# Spin–orbit avoided crossing: gap, derivative coupling and spin-change probability

A spin-free Hamiltonian has no matrix element between states of different total spin, so their potential curves can cross. If the spin–orbit matrix element between two such states is nonzero at the crossing, it turns the crossing into an avoided crossing. This section derives the gap that opens, the derivative coupling between the resulting adiabatic states, and the probability that the spin changes when the nuclei pass once through the crossing.

## Premises and conventions

At internuclear distance $R$, the electronic Hamiltonian of a diatomic molecule is $H=H_0+H_{\rm SO}$. The spin-free part $H_0$ includes the nuclear repulsion and commutes with $\mathbf S^2$ and with the projections $L_z$ and $S_z$ on the molecular axis. Its eigenfunctions, the Λ–S states, carry the total spin $S$ and the projections $\hbar\Lambda$ and $\hbar\Sigma$, with $\Omega=\Lambda+\Sigma$.

Let $|1\rangle$ and $|2\rangle$ be two orthonormal Λ–S states. Since $H_0$ is diagonal in them, their coupling is

$$V=\langle 1|H|2\rangle=\langle 1|H_{\rm SO}|2\rangle .$$

The operator $H_{\rm SO}$ is invariant under a joint rotation of space and spin about the axis, so it commutes with $J_z=L_z+S_z$. Hence

$$0=\langle 1|[J_z,H_{\rm SO}]|2\rangle=\hbar(\Omega_1-\Omega_2)V ,$$

and a nonzero $V$ requires equal $\Omega$. For $\Omega=0$ we use combinations that are even ($0^+$) or odd ($0^-$) under reflection in a plane containing the axis. The same argument, with the reflection in place of $J_z$, requires equal reflection symmetry. We take $H_{\rm SO}$ to be linear in the electron spins, so the Wigner–Eckart theorem also requires $|S_1-S_2|\le 1$. A spin change thus concerns two states of equal $\Omega$ whose spins differ by one.

The model rests on four premises.

1. **Two states.** The axis is fixed in space, and the electronic wave function is confined to the span of $|1\rangle$ and $|2\rangle$.

2. **Diabatic basis.** The elements $\langle i|\partial_R j\rangle$ vanish for $i,j=1,2$. For $S_1\ne S_2$ this is no further restriction. The derivative $\partial_R$ does not act on spin, so the off-diagonal elements vanish by spin orthogonality. The diagonal elements are imaginary by normalisation and are removed by an $R$-dependent choice of phases.

3. **Linear curves and constant coupling.** With $x=R-R_c$, the diagonal energies, including any diagonal spin–orbit shift, are $U_j=\langle j|H|j\rangle=E_c+F_jx$. Here $F_j$ is a slope, the negative of the force, and $F_1\ne F_2$. The coupling $V$ is nonzero and independent of $R$.

4. **Uniform classical passage.** The nuclei follow $x=vt$ with constant $v>0$, from $t=-\infty$ to $t=+\infty$.

The gap and the derivative coupling need premises 1–3; the probability needs all four. We number the states so that $\Delta F=F_1-F_2>0$, and choose a constant relative phase so that $V$ is real and positive. Absolute values are restored in the final formulas.

## The gap

In the diabatic basis the Hamiltonian is

$$\mathbf H=\bar U\,\mathbf 1+\begin{pmatrix}\Delta F\,x/2 & V\\ V&-\Delta F\,x/2\end{pmatrix},\qquad \bar U=\frac{U_1+U_2}{2}. \tag{1}$$

Its secular equation is $(E-\bar U)^2=(\Delta F\,x/2)^2+V^2$. Introducing the length

$$w=\frac{2|V|}{|\Delta F|}, \tag{2}$$

we obtain the adiabatic energies and their separation:

$$E_\pm=\bar U\pm\frac{|\Delta F|}{2}\sqrt{x^2+w^2},\qquad E_+-E_-=|\Delta F|\sqrt{x^2+w^2}. \tag{3}$$

The separation is smallest at $x=0$, where

$$\boxed{(E_+-E_-)_{\min}=2|V|.} \tag{4}$$

The minimum gap is therefore independent of the slopes. They enter the width $w$, which is the distance from $R_c$ at which the diabatic separation $|U_1-U_2|$ equals the minimum gap.

## The derivative coupling

Define a mixing angle $\theta$, with $0<\theta<\pi/2$, by

$$\cos2\theta=\frac{x}{\sqrt{x^2+w^2}},\qquad \sin2\theta=\frac{w}{\sqrt{x^2+w^2}},$$

or equivalently

$$\theta(x)=\frac{\pi}{4}-\frac12\arctan\frac{x}{w}. \tag{5}$$

The traceless part of (1) then equals $\tfrac12(E_+-E_-)$ times the matrix with rows $(\cos2\theta,\ \sin2\theta)$ and $(\sin2\theta,\ -\cos2\theta)$. By the addition formulas for sine and cosine, the eigenvectors of this matrix with eigenvalues $+1$ and $-1$ are

$$|+\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |-\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle . \tag{6}$$

As $x$ runs from $-\infty$ to $+\infty$, the angle falls from $\pi/2$ to $0$. The lower state changes from $-|1\rangle$ into $|2\rangle$, and the upper state from $|2\rangle$ into $|1\rangle$. Each adiabatic state thus has one spin far to the left of the crossing and the other spin far to the right. At $R_c$ the two spins have equal weights.

The derivative coupling is $d(R)=\langle+|\partial_R-\rangle$. When (6) is differentiated, the terms containing derivatives of $|1\rangle$ and $|2\rangle$ drop out of this element by premise 2. What remains is

$$d=\cos\theta\,\frac{d(-\sin\theta)}{dR}+\sin\theta\,\frac{d\cos\theta}{dR}=-\frac{d\theta}{dR}.$$

Differentiating (5) gives a Lorentzian:

$$\boxed{d(R)=\frac{w/2}{(R-R_c)^2+w^2}.} \tag{7}$$

The same calculation gives $\langle-|\partial_R+\rangle=-d$ and vanishing diagonal elements. The sign of $d$ belongs to the phase convention (6) and reverses if either adiabatic state is multiplied by $-1$.

The Lorentzian has height $1/(2w)$ and half-width at half-maximum $w$. Its area is the total rotation of the eigenvectors:

$$\boxed{\int_{-\infty}^{\infty}d(R)\,dR=\theta(-\infty)-\theta(+\infty)=\frac{\pi}{2}.} \tag{8}$$

By (5), half of this area lies within $|x|<w$. The area is independent of $V$ and $\Delta F$, so a weaker spin–orbit coupling produces a narrower and higher peak of the derivative coupling.

## The spin-change probability

### Equations of motion

Insert $|\psi\rangle=c_1|1\rangle+c_2|2\rangle$ into the time-dependent Schrödinger equation and project on the two states. Along the trajectory $\partial_t|j\rangle=v\,\partial_R|j\rangle$, and these terms drop out by premise 2. The amplitudes therefore obey $i\hbar\,\dot{\mathbf c}=\mathbf H\mathbf c$. Remove a common phase by writing

$$(c_1,c_2)=(a,b)\exp\!\left(-\frac{i}{\hbar}\int_0^t U_2\,dt'\right).$$

This leaves $i\hbar\dot a=\Delta F\,vt\,a+Vb$ and $i\hbar\dot b=Va$. Now define

$$\ell=\sqrt{\frac{\hbar v}{|\Delta F|}},\qquad \tau=\frac{x}{\ell},\qquad g=\frac{w}{2\ell},\qquad \delta=g^2=\frac{V^2}{\hbar v|\Delta F|}. \tag{9}$$

Dividing both equations by the energy $\hbar v/\ell=\Delta F\,\ell$, and denoting $d/d\tau$ by a prime, we find

$$i a'=\tau a+g b,\qquad i b'=g a. \tag{10}$$

The coefficient matrix is Hermitian, so the evolution is unitary and $|a|^2+|b|^2$ is conserved. The molecule starts in state 1, which means $|a|\to1$ and $b\to0$ as $\tau\to-\infty$. The spin-change probability $P$ is the limit of $|b|^2$ as $\tau\to+\infty$.

### An integral solution

Because (10) is linear in $\tau$, it can be solved by a Fourier-type integral over a complex variable $k$. Define

$$G(k,\tau)=k^{-i\delta}\exp\!\left(\tfrac{i}{2}k^2+ik\tau\right),$$

with a branch cut along the ray $\arg k=\pi/4$ and with $-7\pi/4<\arg k<\pi/4$. The factor $k^{-i\delta}$ has the bounded modulus $e^{\delta\arg k}$.

Let $C$ be the line $k=\kappa+e^{i\pi/4}s$, with $\kappa>0$ and $s$ running from $-\infty$ to $\infty$. It is parallel to the cut and lies to its right. Along any line of this direction $G$ decays as a Gaussian in $s$. The integrals

$$a=\frac{1}{\sqrt{2\pi}}\int_C G\,dk,\qquad b=-\frac{g}{\sqrt{2\pi}}\int_C\frac{G}{k}\,dk \tag{11}$$

therefore converge, and by Cauchy's theorem they are independent of $\kappa$.

Since $\partial_\tau G=ikG$, the equation $ib'=ga$ holds at once. For the other equation,

$$ia'-\tau a-gb=\frac{1}{\sqrt{2\pi}}\int_C\left(-k-\tau+\frac{\delta}{k}\right)G\,dk=\frac{i}{\sqrt{2\pi}}\int_C\frac{\partial G}{\partial k}\,dk=0,$$

because $G$ vanishes at both ends of $C$. Thus (11) solves (10).

### Before the crossing

On the line $k=-\tau+e^{i\pi/4}s$, completing the square gives

$$\tfrac{i}{2}k^2+ik\tau=-\tfrac{i}{2}\tau^2-\tfrac12s^2 .$$

As $|\tau|\to\infty$ at fixed $s$, the ratio of $k^{-i\delta}$ to $(-\tau)^{-i\delta}$ tends to 1 while remaining bounded. Dominated convergence then reduces the integral for $a$ to a Gaussian integral of value $\sqrt{2\pi}$. On the same line $|k|\ge|\tau|/\sqrt2$, so the extra factor $1/k$ makes the integral for $b$ vanish. The contributions of this line are

$$|a_{\rm line}|\to e^{\delta\arg(-\tau)},\qquad b_{\rm line}\to0. \tag{12}$$

For $\tau<0$ we may choose $\kappa=-\tau$, so that this line is $C$ itself and $\arg(-\tau)=0$. Hence $|a|\to1$ and $b\to0$, which is the required initial condition. By unitarity, a normalised solution orthogonal to (11) has $|b|\to1$ in this limit. It cannot be admixed, so (11) is the required solution up to a constant phase.

### After the crossing

For $\tau>0$ the line through $-\tau$ lies to the left of the cut. Moving $C$ onto it leaves behind a loop $L$ around the cut. The loop comes in from infinity at $\arg k=-7\pi/4$, circles the origin anticlockwise, and leaves at $\arg k=\pi/4$.

On the chosen branch the negative real axis has $\arg(-\tau)=-\pi$, so (12) gives $|a_{\rm line}|\to e^{-\pi\delta}$. In the loop integrals substitute $k=u/\tau$:

$$\int_L k^{-n}G\,dk=\tau^{\,n-1+i\delta}\int_L u^{-n-i\delta}\exp\!\left(iu+\frac{iu^2}{2\tau^2}\right)du,\qquad n=0,1. \tag{13}$$

By Cauchy's theorem the loop can be held fixed in the $u$ plane. The factor $e^{iu}$ decays exponentially along both of its arms, so the last integral has a finite limit, obtained by dropping the term in $u^2$. For $n=0$ the prefactor falls as $1/\tau$, and the loop contributes nothing to the limit of $a$. Therefore

$$|a(+\infty)|^2=e^{-2\pi\delta}. \tag{14}$$

For $n=1$ the prefactor has unit modulus. Put $z=e^{i\pi/2}u$ and turn the arms of the loop, within the left half-plane, onto the negative real $z$ axis. Hankel's integral for the reciprocal gamma function then gives

$$\int_L u^{-1-i\delta}e^{iu}\,du=e^{-\pi\delta/2}\int z^{-1-i\delta}e^{z}\,dz=\frac{2\pi i\,e^{-\pi\delta/2}}{\Gamma(1+i\delta)} .$$

The reflection formula of the gamma function yields $|\Gamma(1+i\delta)|^2=\pi\delta/\sinh\pi\delta$. Including the prefactor of $b$ in (11), we obtain

$$|b(+\infty)|^2=\frac{\delta}{2\pi}\,4\pi^2e^{-\pi\delta}\,\frac{\sinh\pi\delta}{\pi\delta}=1-e^{-2\pi\delta}.$$

This and (14) add to 1, as conservation of the norm requires. The single-pass spin-change probability is the Landau–Zener expression

$$\boxed{P=1-\exp\!\left(-\frac{2\pi V^2}{\hbar v|\Delta F|}\right).} \tag{15}$$

The two off-diagonal elements of a unitary $2\times2$ matrix have equal moduli, so (15) also holds for a start in state 2. Since $\mathbf H$ is real, complex conjugation combined with $t\to-t$ shows that it holds for an inward passage at the same speed. Its range of validity is that of premises 1–4, in which the beginning and end of the passage lie at distances from $R_c$ large compared with both $w$ and $\ell$.

## Relation between the three results

According to (6), a molecule that stays on one adiabatic curve changes its spin. Thus $P$ is the probability of adiabatic passage, while $e^{-2\pi\delta}$ is the probability of a transition between the adiabatic curves, in which the spin is kept.

To see what governs this competition, expand $|\psi\rangle=A_+|+\rangle+A_-|-\rangle$. Projection of the Schrödinger equation gives

$$i\hbar\dot A_\pm=E_\pm A_\pm\mp i\hbar v\,d\,A_\mp .$$

The adiabatic states are coupled by the energy $\hbar vd$ and separated by $E_+-E_-$. By (3) and (7), the ratio of these energies is greatest at $R_c$, where

$$\frac{\hbar v\,d(R_c)}{2|V|}=\frac{\hbar v|\Delta F|}{8V^2}=\frac{1}{8\delta}. \tag{16}$$

The parameter in the exponent of (15) is therefore fixed by the ratio of the gap to the peak coupling energy. For $\delta\gg1$ the gap dominates and $P\to1$. For $2\pi\delta\ll1$, expansion of the exponential gives $P\simeq2\pi V^2/(\hbar v|\Delta F|)$, which is quadratic in the spin–orbit element and inversely proportional to the speed.

## Numerical illustration: a model of the B 0⁺ and Y 0⁺ curves of IBr

Represent B $0^+$ by a rising diabatic line, state 1, and Y $0^+$ by a falling one, state 2. They have the same $\Omega$ and reflection symmetry, so these symmetries allow a coupling. The label $0^+$ does not specify $S$, and we adopt premise 2 as an assumption for this pair. Equation (15) then gives the probability of the change B → Y, which is a spin change when the two diabatic states are assigned different spins.

The assumed model parameters are a coupling $V$ of 20 meV and slopes $F_1$ of 0.25 eV/Å and $F_2$ of −0.75 eV/Å. The difference $\Delta F$ is then 1 eV/Å. The results below belong to this model and are not measured properties of IBr.

Take the masses of $^{127}$I and $^{79}$Br as 126.904 amu and 78.918 amu. The reduced mass $\mu=m_{\rm I}m_{\rm Br}/(m_{\rm I}+m_{\rm Br})$ is 48.66 amu. Let the molecule move outward on B with a radial kinetic energy $K$ of 0.5 eV at the crossing, so that $v=\sqrt{2K/\mu}$ is 1.41 km/s.

| Quantity | Equation | Value |
|---|---|---|
| Minimum gap | (4) | 40 meV |
| Half-width $w$ | (2) | 0.0400 Å |
| Peak derivative coupling $d(R_c)$ | (7) | 12.5 Å⁻¹ |
| Dynamical length $\ell$ | (9) | 0.0963 Å |
| Parameter $\delta$ | (9) | 0.0432 |
| Peak coupling energy divided by gap | (16) | 2.90 |
| Probability of remaining in B | (14) | 0.762 |
| Probability $P$ of the change B → Y | (15) | 0.238 |

The peak coupling energy $\hbar v\,d(R_c)$ is 116 meV, which exceeds the gap. In one outward pass the model molecule is more likely to cross to the upper adiabatic curve and keep its B character. With probability 0.238 it follows the lower adiabatic curve and emerges in state Y.

The probabilities of changing to Y and of remaining in B become equal at a coupling of 32 meV, as the figure shows by varying $V$ with $\Delta F$ fixed at 1.0 eV/Å and $K$ at 0.5 eV. For stronger coupling, adiabatic passage into Y is the more likely outcome. The weak-coupling form $2\pi\delta$ follows the initial quadratic rise of $P$, but already gives 0.271 instead of 0.238 at the model value of 20 meV and eventually exceeds 1.

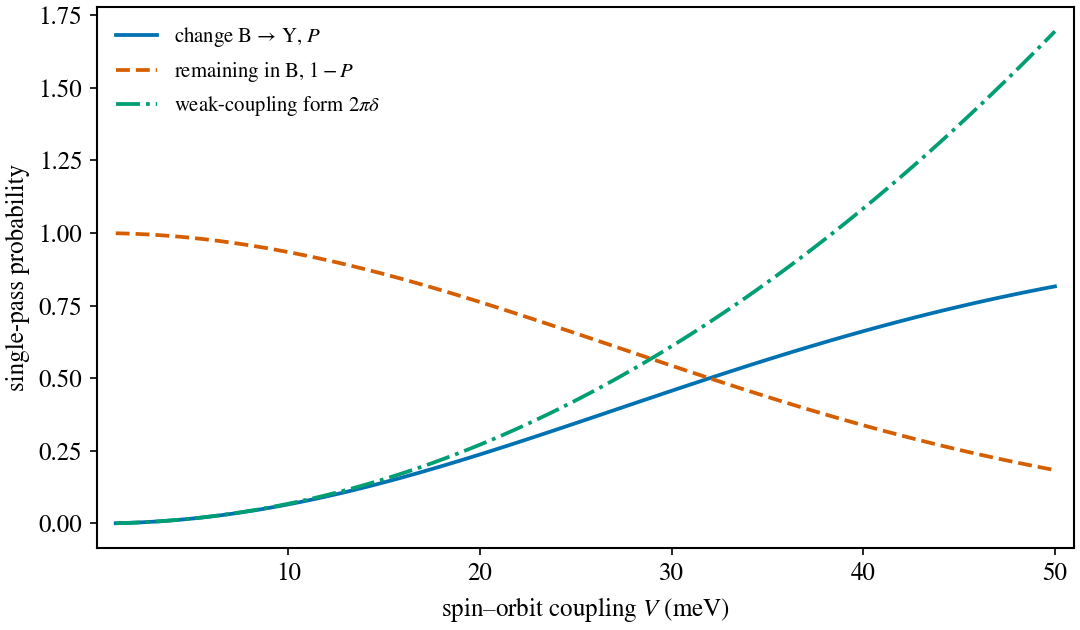

